# The Hartree–Fock virial theorem: how $T$ and $V$ respond

**The question.** A model N₂ molecule is stretched, stiffened, pulled, or given wrongly scaled orbitals. Which way does its kinetic energy move, and by how much?

**What the symbols contain.** The nuclei are clamped at $\mathbf R=\{\mathbf R_A\}$ and the Hamiltonian is nonrelativistic, with Coulomb interactions and no external field. $T$ is the electronic kinetic energy, $V$ the potential energy including nuclear repulsion, and $E=T+V$. The Hartree–Fock determinant $\Phi$ of the $n$ electrons is taken to vary smoothly with geometry.

**Where the gradient comes from.** Take the solution for the geometry $\eta\mathbf R$ and rescale it to fit the geometry $\mathbf R$:

$$\Phi_\eta(\mathbf r;\mathbf R)=\eta^{3n/2}\,\Phi(\eta\mathbf r;\eta\mathbf R).$$

The orbitals stay orthonormal. Substituting $\mathbf r'=\eta\mathbf r$ extracts $\eta^2$ from the kinetic energy and $\eta$ from every Coulomb term, exchange and nuclear repulsion included. The energy of $\Phi_\eta$ is

$$W(\eta)=\eta^2T(\eta\mathbf R)+\eta V(\eta\mathbf R).\tag{1}$$

If $\Phi_\eta$ is among the allowed trial functions, then $dW/d\eta=0$ at $\eta=1$:

$$2T+V+\sum_A\mathbf R_A\cdot\nabla_AE=0.\tag{2}$$

**When the scaling is allowed.** At the Hartree–Fock limit every determinant is a trial function. In a finite atom-centred basis, $\Phi_\eta$ has its Slater exponents multiplied by $\eta$, or its Gaussian exponents by $\eta^2$. Equation (2) therefore holds if a common scale factor is optimised at each geometry.

**One curve gives both parts.** For a diatomic the sum in (2) is $RE'$, with primes denoting $d/dR$. Combining it with $E=T+V$ gives

$$T=-E-RE',\qquad V=2E+RE'.\tag{3}$$

Represent the scale-optimised self-consistent-field curve of the model by a Morse function,

$$E=E_e+D(1-y)^2,\qquad y=e^{-a(R-R_e)},$$

so that $E'=2Day(1-y)$ and the force constant is $k=2Da^2$. The assumed parameters are $E_e$ = −3000 eV, $D$ = 10 eV, $a$ = 3 Å⁻¹ and $R_e$ = 1.1 Å, giving $k$ = 180 eV/Å². All numbers below belong to this model, and $\Delta$ means the change from the value at the minimum.

**Change 1: move the nuclei by $\delta=R-R_e$.** Differentiating (3) gives

$$T'=-2E'-RE'',\qquad V'=3E'+RE''.$$

At the minimum these slopes are $-kR_e$ and $+kR_e$. Stretching should lower $T$ and raise $V$ in first order, while their sum changes in second order. With $E'''(R_e)=-3ak$,

$$\Delta T=-kR_e\delta+\tfrac32k(aR_e-1)\delta^2+O(\delta^3).$$

Since $aR_e$ = 3.30 exceeds 1, compression should change $T$ more than an equal stretch. Equation (3) confirms both predictions:

| $\delta$ (Å) | $-kR_e\delta$ (eV) | $\Delta T$ (eV) | $\Delta V$ (eV) | $\Delta E$ (eV) |
|---|---|---|---|---|
| 0.01 | -1.980 | -1.919 | 1.928 | 0.009 |
| -0.01 | 1.980 | 2.043 | -2.034 | 0.009 |

**Change 2: keep stretching.** Between $R_e$ and the inflection point $R_e+(\ln2)/a$ = 1.33 Å, both terms of $T'$ are negative. The minimum of $T$ must lie farther out. Setting $T'=0$ gives

$$y=\frac{aR-2}{2(aR-1)}.$$

For $aR_e>2$ and $R>R_e$, the left side falls from 1 to 0 and the right side is positive and rises towards $1/2$, so there is one root. It lies at $R$ = 1.45 Å, where $\Delta T$ = −24.0 eV.

The kinetic and potential energies leave $R_e$ with steep, opposite slopes, while their sum starts flat. The curves show $\Delta T$, $\Delta V$ and $\Delta E$ from (3) against the stretch $\delta$, for $D$ = 10 eV, $a$ = 3 Å⁻¹ and $R_e$ = 1.1 Å. Beyond its minimum, marked at $\delta$ = 0.35 Å, $\Delta T$ climbs back towards $-D$, while $\Delta V$ passes through a maximum and tends to $2D$, so that $\Delta E$ approaches $D$.

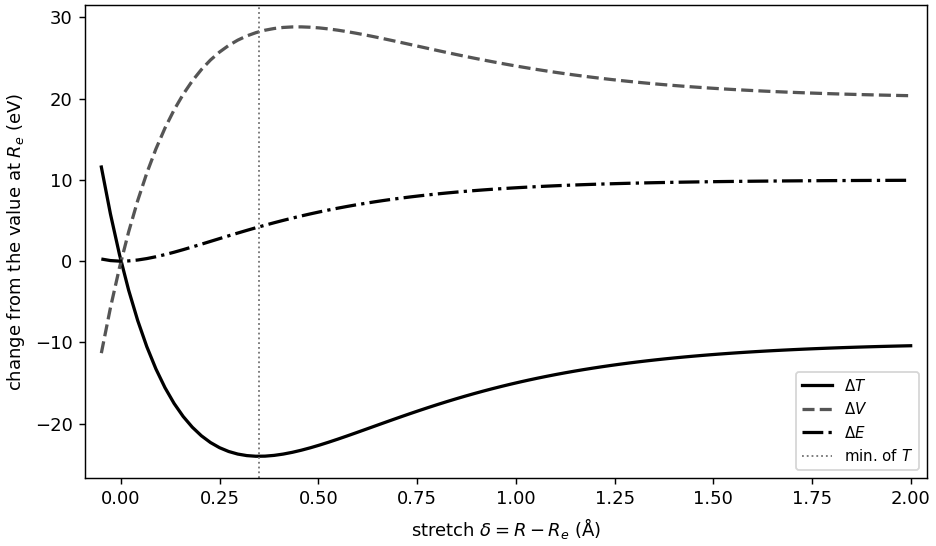

**Change 3: stiffen the bond.** Raise $a$ by 10 % at fixed $E_e$, $D$ and $R_e$. At the minimum, (3) gives $T=-E_e$ and $V=2E_e$, so neither moves. The slope $-kR_e$ scales as $a^2$, which predicts that the drop in $T$ on stretching grows by 21 %. For the stretch in the table, (3) now gives $\Delta T$ = -2.311 eV, a drop larger by 20.5 %.

**Change 4: prescribe the force instead of the length.** Let a constant force $f$, acting on the nuclei alone, pull them apart; its potential is not counted in $V$. Equilibrium requires $E'=f$, so $\Delta T=-\Delta E-Rf$. To leading order $\delta=f/k$ and $\Delta E=f^2/2k$, whence

$$\Delta T=-R_ef-\frac{3f^2}{2k}+O(f^3).$$

The stiffness has cancelled from the first term: a stiffer bond has a steeper $T(R)$ but stretches less. For $f$ = 0.5 eV/Å that term is -0.5500 eV. The stable solution of $E'=f$, for $f<Da/2$, is

$$y=\tfrac12\left[1+\sqrt{1-2f/(Da)}\right].$$

It gives $\Delta T$ = -0.5521 eV for the original bond and -0.5517 eV for the stiffened one.

**Change 5: spoil the scale factor.** Hold $R=R_e$ and use $\Phi_\eta$ with $\eta=1+\varepsilon$. Its kinetic energy is $\eta^2T(\eta R_e)$, whose derivative at $\eta=1$ is

$$K=2T+R_eT'=-2E_e-kR_e^2.$$

Inserting (3) into (1) gives the same $K$ for $d^2W/d\eta^2$ there. To leading order,

$$\Delta T=K\varepsilon,\qquad \Delta V=-K\varepsilon,\qquad \Delta W=\tfrac12K\varepsilon^2.$$

Here $K$ = 5782 eV is positive, so contracting the orbitals raises $T$ in first order and the energy in second order. For $\varepsilon$ = 0.001 the predictions are $\Delta T$ = 5.78 eV and $\Delta W$ = 2.89 meV. Equation (1) gives 5.79 eV and 2.89 meV.

**Reading the ratio $-V/T$.** With optimised scale, (3) gives $-V/T=2+RE'/T$, and the stretch in the table raises the ratio to 2.00064. The scale error at $R_e$ gives $2-K\varepsilon/|E_e|$ to first order, and (1) yields 1.99807. The two shifts have opposite signs and can offset each other. Away from a stationary geometry, a test of the scale factor must therefore use (2) with its gradient term.